\section*{Physically irreducible representations and the R point of rutile}

\textbf{Conventions.} Positions and translations are in fractional coordinates, and $\{R|\mathbf w\}\mathbf r=R\mathbf r+\mathbf w$. A lattice translation $T_{\mathbf t}$ is represented at $\mathbf k$ by $e^{-2\pi i\mathbf k\cdot\mathbf t}$, with $\mathbf k$ in reciprocal-basis units. Periodic boundary conditions over an even number of cells along each axis make the space group $G$ finite. Representations are single-valued. The sign $\equiv$ means equal up to a reciprocal lattice vector.

\subsection*{Problem 1. Three kinds of real irreducible representation}
Let $V$ be a real irreducible representation of a finite group by orthogonal matrices. Find its quadratic invariants, the dimension $c$ of its commutant (the real matrices commuting with the whole group), and its complex decomposition.

\textbf{Solution.} A symmetric matrix in the commutant has invariant eigenspaces, so irreducibility makes it a multiple of $1$. A form $x^{T}Sx$ with $S$ symmetric is invariant if and only if $S$ lies in the commutant. Hence $|x|^2$ is the single quadratic invariant, up to a factor.

The commutant contains the transpose of each member, so it is spanned by $1$ and antisymmetric matrices. For antisymmetric members $B,C$ the matrix $BC+CB$ is symmetric, hence a multiple of $1$. One can therefore choose a basis $J_i$ of the antisymmetric part with
\begin{equation}
J_iJ_j+J_jJ_i=-2\delta_{ij}.
\end{equation}
If $J_1,J_2$ exist, $J_1J_2$ is antisymmetric, squares to $-1$ and anticommutes with both; call it $J_3$. A further $J_4$ would anticommute with $J_1$ and $J_2$, hence commute with $J_3=J_1J_2$. It would also anticommute with $J_3$, so $J_3J_4=0$, which is impossible for invertible matrices. Thus $c=1,2,4$.

Over the complex numbers $V=\sum_i m_iD_i$ with distinct irreducible $D_i$, and $c=\sum_i m_i^2$.
\begin{itemize}
\item $c=1$: $V=D$.
\item $c=2$: two distinct irreducibles occur once each. They are the eigenspaces of $J_1$ for $\pm i$, which complex conjugation exchanges, so $V=D+D^*$ with $D\not\simeq D^*$.
\item $c=4$: $J_1J_2=-J_2J_1$ rules out four distinct irreducibles, whose commutant is commutative. So $V=2D$.
\end{itemize}
Every complex irreducible $D$ is reached: its space, read as a real space of twice the dimension, has complexification $D+D^*$, and $D$ occurs in one of its real irreducible parts.

\subsection*{Problem 2. The sum that decides}
Let $\chi$ be the character of $D$. Show that $F=|G|^{-1}\sum_g\chi(g^2)$ equals $1,0,-1$ in the three cases. Reduce $F$ to a sum over the small representation at $\mathbf k$.

\textbf{Solution.} Let $X$ be the real character of $V$. The number of quadratic invariants is
\begin{equation}
\frac1{|G|}\sum_g\tfrac12\left[X(g)^2+X(g^2)\right]=1,
\qquad \frac1{|G|}\sum_gX(g)^2=c,
\end{equation}
so $|G|^{-1}\sum_gX(g^2)=2-c$. Replacing $g$ by $g^{-1}$ shows that $F$ is real. With $X=\chi,\ \chi+\chi^*,\ 2\chi$ the left side is $F,2F,2F$, and the right side is $1,0,-2$. Hence $F=1,0,-1$.

Two checks: the character $i^n$ of the cyclic group of order 4 gives $\frac14(1-1+1-1)=0$. The group $\{\pm1,\pm i\sigma_1,\pm i\sigma_2,\pm i\sigma_3\}$ has two elements with square $1$ and six with square $-1$, so $F=(2\cdot2-6\cdot2)/8=-1$.

For a space group, $D$ is induced from a small irreducible representation, with character $\chi_{\mathbf k}$, of the little group $G_{\mathbf k}$. Each arm of the star contributes equally to $F$, so
\begin{equation}
F=\frac1{|G_{\mathbf k}|}\sum_{g:\,g^2\in G_{\mathbf k}}\chi_{\mathbf k}(g^2).
\end{equation}
For $g$ with rotation part $R$, $(T_{\mathbf t}g)^2=T_{\mathbf t+R\mathbf t}\,g^2$. This carries the phase $e^{-2\pi i(\mathbf k+R^{-1}\mathbf k)\cdot\mathbf t}$, and the sum over $\mathbf t$ vanishes unless $R\mathbf k\equiv-\mathbf k$. What remains is the Herring sum
\begin{equation}
F=\frac1{|P_{\mathbf k}|}\sum_{g:\,R\mathbf k\equiv-\mathbf k}\chi_{\mathbf k}(g^2),
\end{equation}
with one $g$ per coset of the translations and $P_{\mathbf k}$ the point group of $G_{\mathbf k}$.

\subsection*{Problem 3. Algebra at R}
For $P4_2/mnm$ with the origin on the $2a$ site, take $\boldsymbol\tau=(\frac12,\frac12,\frac12)$ and
\begin{equation}
X=\{C_{2x}|\boldsymbol\tau\},\quad Y=\{C_{2y}|\boldsymbol\tau\},\quad Z=\{C_{2z}|0\},\quad I=\{-1|0\}.
\end{equation}
Find the small irreducible representations at $\mathbf k=(0,\frac12,\frac12)$.

\textbf{Solution.} Acting on $(x,y,z)$ gives
\begin{equation}
X^2=T_{100},\quad Z^2=I^2=1,\quad XZ=Y=T_{110}ZX,\quad XI=T_{111}IX,\quad ZI=IZ.
\end{equation}
At R the phase of $T_{\mathbf t}$ is $(-1)^{t_2+t_3}$. The operators therefore obey
\begin{equation}
X^2=Z^2=I^2=1,\qquad XZ=-ZX,\qquad XI=IX,\qquad Y^2=-1 .
\end{equation}
Inversion commutes with everything, so by Schur's lemma $I=\pm1$. Since $Z$ reverses the eigenvalue of $X$, there is a vector $e_1$ with $Xe_1=e_1$, and $e_2=Ze_1$ has $Xe_2=-e_2$. Their span is invariant, so each irreducible representation is two-dimensional:
\begin{equation}
X=\sigma_3,\quad Z=\sigma_1,\quad Y=\epsilon=\begin{pmatrix}0&1\\-1&0\end{pmatrix},\quad I=\pm1 .
\end{equation}
Call them $R_1^{+}$ and $R_1^{-}$. The sign refers to inversion about the origin: inversion about $(0,0,\frac12)$ is $T_{001}I$ and has the opposite sign.

\subsection*{Problem 4. Reality type}
Evaluate the Herring sum for $R_1^\pm$.

\textbf{Solution.} Here $-\mathbf k\equiv\mathbf k$, so all eight cosets of $G_{\mathbf k}$ enter. The squares of $1,X,Y,Z$ are $1,1,-1,1$. Multiplying by $I$ leaves them unchanged, and $\chi_{\mathbf k}(1)=2$:
\begin{equation}
F=\tfrac18\cdot2\cdot2\,(1+1-1+1)=1 .
\end{equation}
Both full representations are of the first kind: real, with $c=1$.

\subsection*{Problem 5. The full representation}
Construct it in real form and find its commutant.

\textbf{Solution.} The screw $S=\{C_{4z}|\boldsymbol\tau\}$ takes R to the second arm $(\frac12,0,\frac12)$. Use the basis $e_1,e_2,e_3=Se_1,e_4=Se_2$. The relations needed are
\begin{equation}
S^2=T_{011}Z,\quad XS=S\,T_{\bar1\bar1\bar1}Y,\quad ZS=S\,T_{\bar110}Z,\quad IS=S\,T_{\bar11\bar1}I .
\end{equation}
The phases at R of these four translations are $1,1,-1,1$. In $2\times2$ blocks
\begin{equation}
S=\begin{pmatrix}0&\sigma_1\\1&0\end{pmatrix},\quad
X=\begin{pmatrix}\sigma_3&0\\0&\epsilon\end{pmatrix},\quad
Z=\begin{pmatrix}\sigma_1&0\\0&-\sigma_1\end{pmatrix},\quad I=\pm1,
\end{equation}
and $T_{\mathbf t}$ is $(-1)^{t_2+t_3}$ on the first arm and $(-1)^{t_1+t_3}$ on the second. All matrices are real and orthogonal.

A commuting matrix is block diagonal because $T_{010}$ has opposite signs on the arms. Its first block commutes with $\sigma_3$ and $\sigma_1$, so it is $\lambda1$; commuting with $S$ makes the second block $\lambda1$ too. Thus $c=1$. For an order parameter $\eta$ in this representation the quadratic energy has one coefficient $A$:
\begin{equation}
E_2=\tfrac12A\,(\eta_1^2+\eta_2^2+\eta_3^2+\eta_4^2).
\end{equation}

\subsection*{Problem 6. Rutile to monoclinic distortion of VO$_2$}
In rutile VO$_2$ put V on the $2a$ sites $(0,0,0)$ and $\boldsymbol\tau$. Hold the O atoms and the cell metric fixed. Classify the V displacements at R, and find the space group when one arm condenses with $X$ retained.

\textbf{Solution.} \emph{Classification.} Let the V atoms at $\mathbf t$ and $\boldsymbol\tau+\mathbf t$ move by $(-1)^{t_2+t_3}\mathbf u_A$ and $(-1)^{t_2+t_3}\mathbf u_B$. Inversion reverses each displacement and maps each sublattice to itself with phase $+1$, so $I=-1$ on all six amplitudes. They form three copies of $R_1^-$. Moving the atoms with $X$ and $Z$ gives
\begin{equation}
X(\mathbf u_A,\mathbf u_B)=(C_{2x}\mathbf u_B,\,C_{2x}\mathbf u_A),\qquad
Z(\mathbf u_A,\mathbf u_B)=(C_{2z}\mathbf u_A,\,-C_{2z}\mathbf u_B).
\end{equation}
The patterns with $X=1$ are
\begin{equation}
\mathbf u_A=(u_x,u_y,u_z),\qquad \mathbf u_B=(u_x,-u_y,-u_z).
\end{equation}

\emph{Harmonic energy.} Since $c=1$, copies $a$ and $b$ couple only through $\eta^{(a)}\cdot\eta^{(b)}$. The V displacements thus have a symmetric $3\times3$ matrix of force constants with six coefficients. Each of its three eigenvalues belongs to four modes, two on each arm.

\emph{Space group.} Take $\eta=(\eta_1,0,0,0)$ with $\eta_1\neq0$. Translations with $t_2+t_3$ even keep it, and so do $X$, $T_{001}I$ and their product. $Z$ and $Y$ send $e_1$ to $\pm e_2$, and $S$ sends it to the other arm. The retained lattice has the basis
\begin{equation}
\mathbf a_M=(0,0,2),\qquad \mathbf b_M=(1,0,0),\qquad \mathbf c_M=(0,1,-1),
\end{equation}
with determinant 2, so the primitive cell doubles. $X$ is a $2_1$ screw along $\mathbf b_M$, since $X^2=T_{100}$. The product acts as
\begin{equation}
T_{001}IX:\ (x,y,z)\to(-x-\tfrac12,\;y-\tfrac12,\;z+\tfrac12),
\end{equation}
a glide by $-\mathbf c_M/2$. The space group is $P2_1/c$.

\emph{Domains.} All matrices of the full representation permute the $e_i$ up to sign, and $Z$, $S$ and $T_{001}$ connect all $\pm e_i$. There are eight domain states, and $E_2$ is the same for all of them.

\emph{Numbers for a model crystal.} Assume tetragonal lattice constants $a=$ 4.6 \AA{} and $c_R=$ 2.9 \AA, and assumed Cartesian displacements $u_x,u_y,u_z$ of 0.05, 0.10 and 0.15 \AA. The monoclinic angle between $\mathbf a_M$ and $\mathbf c_M$ follows from
\begin{equation}
\cos\beta=-\frac{c_R}{\sqrt{a^2+c_R^2}},
\end{equation}
which gives $\beta=$ 122.2$^\circ$. Along a V chain parallel to $z$ the displacement alternates in sign, so neighbouring V atoms are separated by
\begin{equation}
d_\mp=\sqrt{(c_R\mp2u_z)^2+4(u_x^2+u_y^2)} .
\end{equation}
The model gives alternating distances $d_-=$ 2.61 \AA{} and $d_+=$ 3.21 \AA{} in place of the uniform $c_R$. The $R_1^-$ distortion pairs the V atoms through $u_z$ and tilts the pairs off the $z$ axis through $u_x$ and $u_y$.

$u_z$ is varied in the plot of the two V–V distances $d_\mp$, with $c_R=$ 2.9 \AA, $u_x=$ 0.05 \AA{} and $u_y=$ 0.10 \AA{} held fixed. The distances coincide at $u_z=0$ and separate almost linearly as $u_z$ grows, $d_-$ falling below the uniform spacing $c_R$ and $d_+$ rising above it.

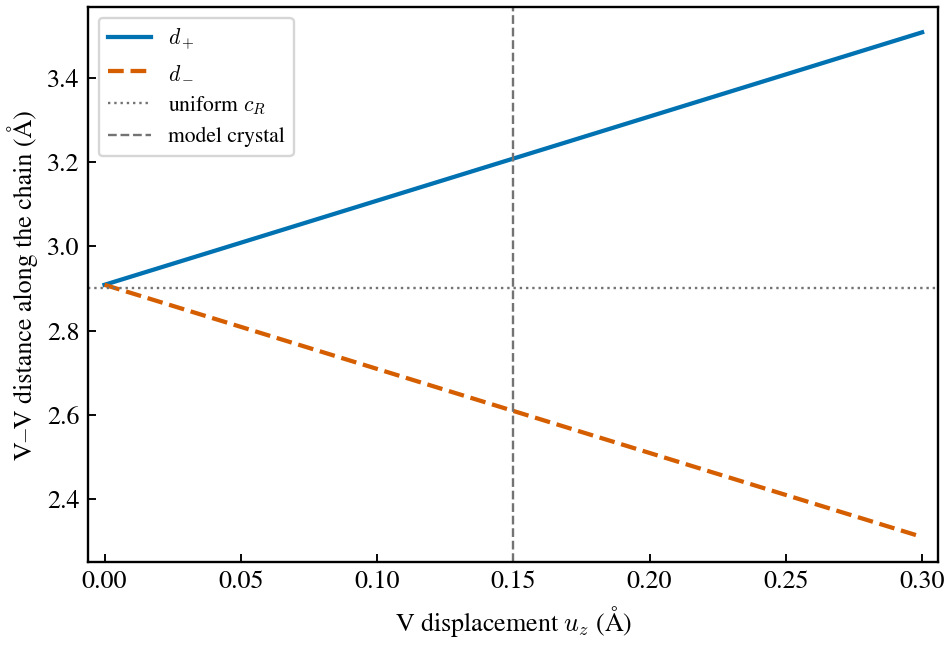

